# Superheat needed to activate a vapour-filled cavity

**Student:** A heated wall under a liquid has a small cavity with vapour in it. The wall is hotter than the saturation temperature. Why is that not enough for the vapour to grow out of the cavity?

**Lecturer:** Because the vapour must push a curved interface through the mouth, and surface tension pushes back. I will work out how hot the wall must be, from these premises.

1. The mouth is a circle of radius $r$ in a flat wall. The cavity holds pure vapour, with no other gas.
2. Wall, liquid and vapour all have the absolute temperature $T_w$. The liquid has the uniform pressure $p$.
3. $T_s$ is the saturation temperature at $p$ for a flat interface, so $p_{sat}(T_s)=p$. The superheat is $\Delta T=T_w-T_s$.
4. The edge of the interface stays on the rim of the mouth. The interface starts as a cap of height $y<r$ above the mouth.
5. The vapour is an ideal gas, and the liquid's specific volume is neglected beside the vapour's.
6. The latent heat per mass $h_{fg}$ and the surface tension $\sigma$ are constants over the temperature range used.
7. Evaporation keeps the vapour in phase equilibrium with the liquid, and the cap moves without inertia, in the direction that lowers its energy.

I call the cavity active when the cap grows through every height without stopping. The later release of a bubble from the rim is a separate question.

**Student:** Premise 7 speaks of phase equilibrium. The vapour and the liquid have different pressures, so which pressure does the vapour take?

**Lecturer:** Phase equilibrium means equal chemical potentials per mass, $\mu_v(T_w,p_v)=\mu_l(T_w,p)$. At fixed temperature $d\mu=v\,dp$, where $v$ is the specific volume. With the liquid's $v$ neglected, $\mu_l$ does not change with pressure, so

$$\mu_l(T_w,p)=\mu_l(T_w,p_{sat}(T_w))=\mu_v(T_w,p_{sat}(T_w)).$$

The last equality is the definition of saturation at a flat interface. Since $\mu_v$ rises strictly with pressure, the vapour pressure must be $p_v=p_{sat}(T_w)$. The pressure available to push the cap outward is therefore

$$\Delta p=p_{sat}(T_w)-p. \tag{1}$$

## The resistance of the cap

**Student:** And the resistance is $2\sigma/r$, from Young and Laplace?

**Lecturer:** That is its largest value, which has to be shown. The pressures on both sides are uniform, so the Young–Laplace law gives the interface the same mean curvature everywhere, and the cap on the circular rim is part of a sphere. Let the sphere have radius $R_c$. At depth $u$ below the top of the cap, a horizontal slice has squared radius $2R_cu-u^2$. At $u=y$ the slice is the mouth, so

$$r^2=2R_cy-y^2,\qquad R_c=\frac{r^2+y^2}{2y}.$$

The area and the volume of the cap follow:

$$A=2\pi R_cy=\pi(r^2+y^2),$$

$$V=\int_0^y\pi(2R_cu-u^2)\,du=\pi R_cy^2-\frac{\pi y^3}{3}=\frac{\pi y(3r^2+y^2)}{6}.$$

**Student:** Why do you need the area and the volume, if you already have the radius?

**Lecturer:** They tell us which way the cap moves, and not merely where it balances. When the volume grows by $dV$, the pressure difference does the work $\Delta p\,dV$, and the new interface costs $\sigma\,dA$. The rim holds the edge, so no wall area changes between wet and dry. The energy of the cap is, up to a constant,

$$\Phi(y)=\sigma A(y)-\Delta p\,V(y).$$

With $A'=2\pi y$ and $V'=\pi(r^2+y^2)/2$ its slope is

$$\Phi'(y)=-\frac{\pi(r^2+y^2)}{2}\left[\Delta p-\frac{4\sigma y}{r^2+y^2}\right]. \tag{2}$$

The factor in front of the bracket is negative. A positive bracket thus means that the energy falls as $y$ rises, and the cap grows. The resisting pressure is $4\sigma y/(r^2+y^2)=2\sigma/R_c$, in agreement with Young and Laplace.

**Student:** A growing bubble has a growing radius. Should the resistance not fall from the start?

**Lecturer:** Not while the edge is held. A flat interface has an infinite radius of curvature, so the radius first shrinks as the cap rises. To find the turning point, subtract the resistance from $2\sigma/r$:

$$\frac{2\sigma}{r}-\frac{4\sigma y}{r^2+y^2}=\frac{2\sigma(y-r)^2}{r(r^2+y^2)}\ge0. \tag{3}$$

Equality holds at $y=r$ alone. The hemisphere is the hardest cap to push through, and its resistance is $2\sigma/r$.

**Student:** So $\Delta p>2\sigma/r$ is sufficient. Is it also necessary? Perhaps the cap could get past the hemisphere with less.

**Lecturer:** Take $0<\Delta p<2\sigma/r$ and define $R_e=2\sigma/\Delta p$, which exceeds $r$. The bracket in (2) vanishes where $r^2+y^2=2R_ey$, at the two heights

$$y_\pm=R_e\pm\sqrt{R_e^2-r^2}.$$

Their product is $r^2$, so $y_-<r<y_+$. Below $y_-$ the bracket is positive and the cap grows. Between $y_-$ and $y_+$ it is negative and the cap shrinks. A cap that starts below $r$ therefore ends at $y_-$ and stays there.

For $\Delta p\le0$ the bracket is negative at every $y>0$, and the cap does not grow at all.

**Student:** And exactly at $\Delta p=2\sigma/r$?

**Lecturer:** Then the bracket equals the right side of (3). It is zero at $y=r$, so the rising cap comes to rest as a hemisphere. Equality marks the threshold, and activity needs the strict inequality

$$p_{sat}(T_w)-p>\frac{2\sigma}{r}. \tag{4}$$

## From pressure to temperature

**Student:** Now I would multiply the slope $dp_{sat}/dT$ by $\Delta T$ and be done.

**Lecturer:** Let us first integrate, and then see when the slope suffices. The Clausius–Clapeyron equation for coexisting phases is $dp_{sat}/dT=h_{fg}/[T(v_v-v_l)]$. Premise 5 removes $v_l$ and gives $v_v=R_sT/p_{sat}$, where $R_s=k_B/m$ is the gas constant per mass and $m$ the mass of a molecule. Hence

$$\frac{dp_{sat}}{dT}=\frac{h_{fg}\,p_{sat}}{R_sT^2}. \tag{5}$$

Dividing by $p_{sat}$ and integrating from $T_s$, where the pressure is $p$, gives

$$\ln\frac{p_{sat}(T)}{p}=\frac{h_{fg}}{R_s}\left(\frac1{T_s}-\frac1T\right). \tag{6}$$

Let $T^*$ be the temperature at which (4) becomes an equality, so that $p_{sat}(T^*)=p+2\sigma/r$. Define two pure numbers,

$$x=\frac{2\sigma}{pr},\qquad b=\frac{R_sT_s}{h_{fg}}.$$

Then (6) reads $\ln(1+x)=(1-T_s/T^*)/b$. Solving for $T^*$ gives $T^*=T_s/[1-b\ln(1+x)]$, provided $b\ln(1+x)<1$. By (5) the saturation pressure rises with temperature, so (4) holds precisely when $T_w>T^*$. The condition for activity is

$$\boxed{\;T_w-T_s>\Delta T^*=T_s\,\frac{b\ln(1+x)}{1-b\ln(1+x)}\;} \tag{7}$$

**Student:** I expected $2\sigma T_s/(\rho_vh_{fg}r)$, with $\rho_v$ the vapour density. Where did it go?

**Lecturer:** It is the limit of small $x$. There $\ln(1+x)$ tends to $x$ and the denominator to 1, so $\Delta T^*$ tends to $T_sbx$. With $\rho_v=p/(R_sT_s)$, the vapour density at $T_s$ and $p$,

$$\Delta T_{lin}=T_sbx=\frac{2\sigma R_sT_s^2}{p\,h_{fg}\,r}=\frac{2\sigma T_s}{\rho_vh_{fg}r}. \tag{8}$$

**Student:** Then I can use it whenever the superheat is small compared with $T_s$, can't I?

**Lecturer:** That comparison is not the right one. Expand (7) one order further, with $\ln(1+x)=x-x^2/2+\dots$:

$$\Delta T^*=\Delta T_{lin}\left[1-\left(\tfrac12-b\right)x+O(x^2)\right].$$

The correction is governed by $x$, the capillary pressure divided by the liquid pressure. The ratio $\Delta T_{lin}/T_s$ is $bx$, which can be small through $b$ even when $x$ is not. At fixed $\sigma$ and $r$, a lower liquid pressure means a larger $x$.

**Student:** If I use (8) anyway, do I err towards too much superheat or too little?

**Lecturer:** Differentiate (5) once more:

$$\frac{d^2p_{sat}}{dT^2}=\frac{h_{fg}\,p_{sat}}{R_sT^4}\left(\frac{h_{fg}}{R_s}-2T\right).$$

This is positive for $T<h_{fg}/(2R_s)$. In that range the saturation curve lies above its tangent at $T_s$. The tangent reaches $p+2\sigma/r$ at $T_s+\Delta T_{lin}$, so the curve has reached that pressure at a lower temperature. Thus $\Delta T^*<\Delta T_{lin}$ as long as $T_s+\Delta T_{lin}$ lies in the range, and (8) asks for too much.

## A low-pressure chip cooler

**Student:** Show me a case where the difference decides something.

**Lecturer:** Take a chip cooler at 20 kPa whose model coolant has the molecular mass of water, 18.015 amu. Its other properties are assumed: a saturation temperature of 333 K at this pressure, a latent heat of 2400 kJ/kg and a surface tension of 0.065 N/m. The cavity mouth has a radius of 5 µm, and the wall is 23 K above saturation.

The hemisphere resists with $2\sigma/r$ = 26 kPa, so $x$ = 1.30, which is above 1. The other number is $b$ = 0.0640. The two formulas give

| Formula | Threshold superheat |
|---|---|
| Integrated, (7) | 18.8 K |
| Linearised, (8) | 27.7 K |

**Student:** The wall lies between the two values. The linearised formula calls the cavity inactive, and the integrated one calls it active.

**Lecturer:** Condition (4) settles it. At the wall temperature, (6) gives a saturation pressure of 54.9 kPa. The vapour needs more than $p+2\sigma/r$ = 46 kPa to pass the hemisphere. It has that, so in this model the cavity is active, and its threshold superheat is 18.8 K.

The two threshold curves draw apart as the mouth gets smaller, with the linearised one always on top. They show (7) and (8) against the mouth radius $r$, with the liquid pressure held at 20 kPa, the saturation temperature at 333 K, and the coolant's other properties as above. Between the radii where the curves cross the line of the wall superheat, 23 K, the two formulas disagree about activity, and our cavity of 5 µm lies in that interval.

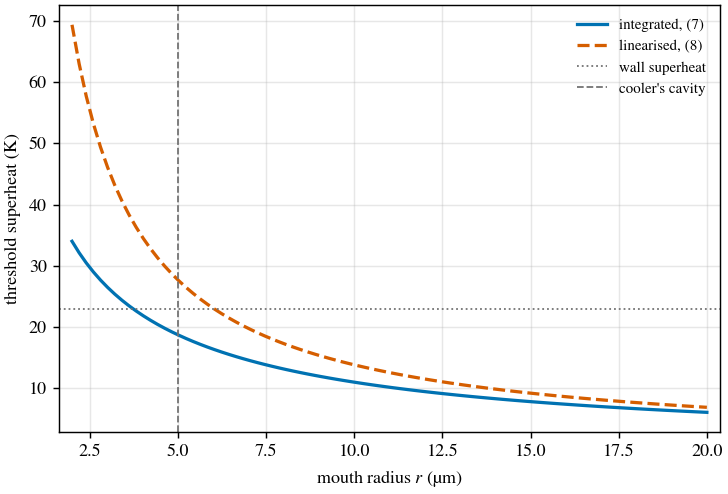

